Appendix: Response of the reflectance period during resist development

A photoresist film dissolves in aqueous developer while a laser monitors its reflectance. How does the period P of the trace respond, in sign and size, to changes in dissolution rate, wavelength, refractive indices and angle of incidence?

Premises and period

A homogeneous, isotropic film of index n has sharp parallel faces and thickness d = d₀ − Gt at time t, with constant G > 0. It lies between developer of index nₐ and a semi-infinite substrate of index nₛ. The indices are real, independent of time and wavelength, and ordered nₐ < n < nₛ. An s- or p-polarized plane wave of vacuum wavelength λ arrives obliquely, at angle θ from the normal, measured in the developer.

Snell's law conserves u = nₐ sin θ, so a round trip through the film adds the phase φ = 4πqd/λ, where q = √(n² − u²). Let a and b be the Fresnel amplitude coefficients of the developer–film and film–substrate interfaces, both taken as nonzero. Summing the multiple reflections gives r = [a + b exp(iφ)]/[1 + ab exp(iφ)], and the reflectance R = |r|² obeys

1 − R = (1 − a²)(1 − b²)/(1 + a²b² + 2ab cos φ).

Since R is strictly monotonic in cos φ, one period corresponds to a phase change of 2π. While film remains, therefore,

G = λ/[2P√(n² − nₐ² sin²θ)].  (1)

Prediction by reasoning

The period is the time needed to remove the thickness λ/(2q). Faster dissolution shortens it, and a longer wavelength lengthens it. A higher film index raises q and shortens P. A larger angle, or a higher developer index at fixed θ, lowers q and lengthens P.

If instead the beam enters from air (index 1) at fixed angle θ₀, through a window parallel to the film, then u = sin θ₀. A higher developer index now reduces θ and leaves P unchanged. The substrate index enters b but not φ, so it also leaves P unchanged.

Logarithmic differentiation of (1) gives the sizes to first order:

ΔP/P ≈ −ΔG/G + Δλ/λ − (n²/q²)Δn/n + (u²/q²)(Δnₐ/nₐ + cot θ Δθ),  (2)

with Δθ in radians.

Calculation

Take λ = 633 nm, θ = 30° and d₀ = 1000 nm, with assumed model values n = 1.6, nₐ = 1.33, nₛ = 4 and G = 50 nm/s. One period removes 217 nm and lasts 4.35 s. The weights in (2) are n²/q² = 1.21 and u²/q² = 0.209.

Each line below changes one parameter and gives ΔP/P first from (2), then from (1).

Rate raised to 55 nm/s: -10.00%, -9.09%.

Wavelength raised to 780 nm: +23.22%, +23.22%.

Film index raised to 1.65: -3.78%, -3.63%.

Angle raised to 35°: +3.16%, +3.47%.

Developer index raised to 1.36 at fixed θ: +0.47%, +0.48%.

Developer index raised to 1.36 at fixed θ₀ = 41.7°, so that θ falls to 29.3°: 0, 0.

Substrate index lowered to 3: 0, 0.

The signs agree with the reasoning. At fixed θ, the model's period is 5.79 times as sensitive to a small fractional change in film index as to one in developer index. Inserting the angle in the developer into (1) while setting nₐ = 1 overestimates q, and the inferred rate comes out 4.25% too low.

The film index gives the steepest curve, with slope −1.21 at the origin, when ΔP/P from (1) is plotted against the fractional change of one parameter at a time, the others staying at λ = 633 nm, θ = 30°, n = 1.6, nₐ = 1.33 and G = 50 nm/s. Rate and wavelength have slopes −1 and +1 there, while the shallow curves for developer index and angle nearly coincide, with slopes 0.209 and 0.189. Only the wavelength line among these is straight, so (2) is exact for it and approximate for the other four.

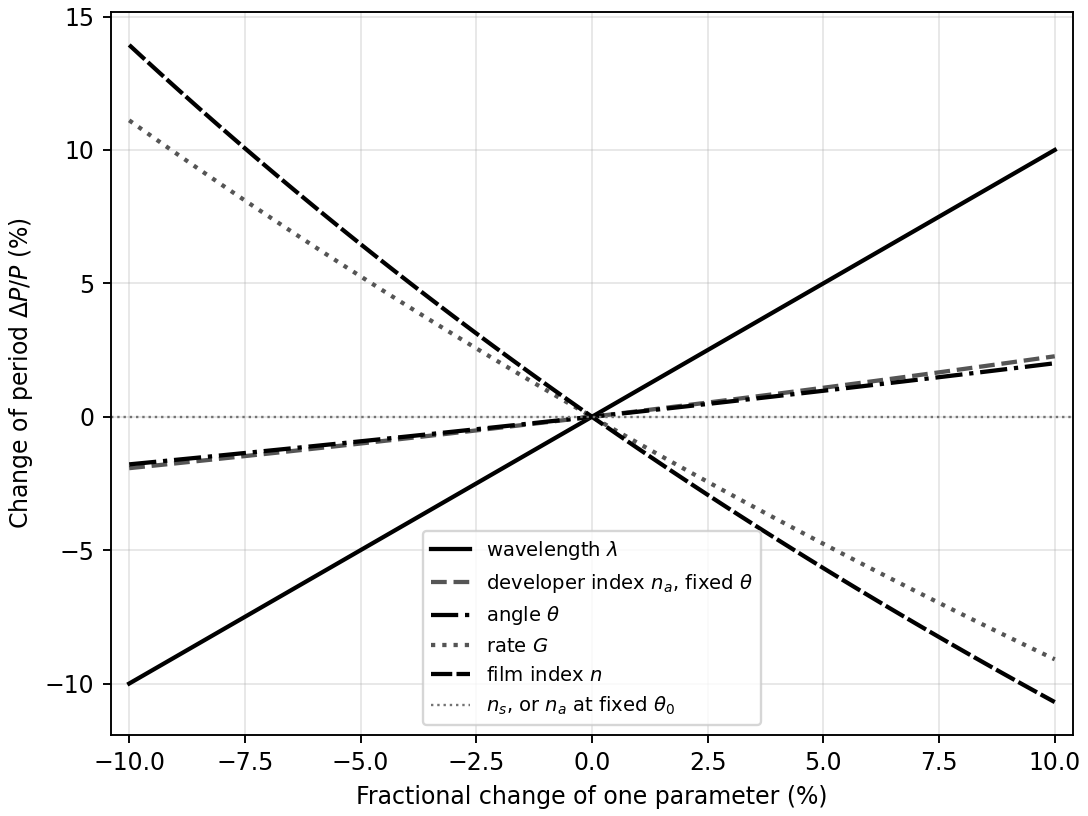

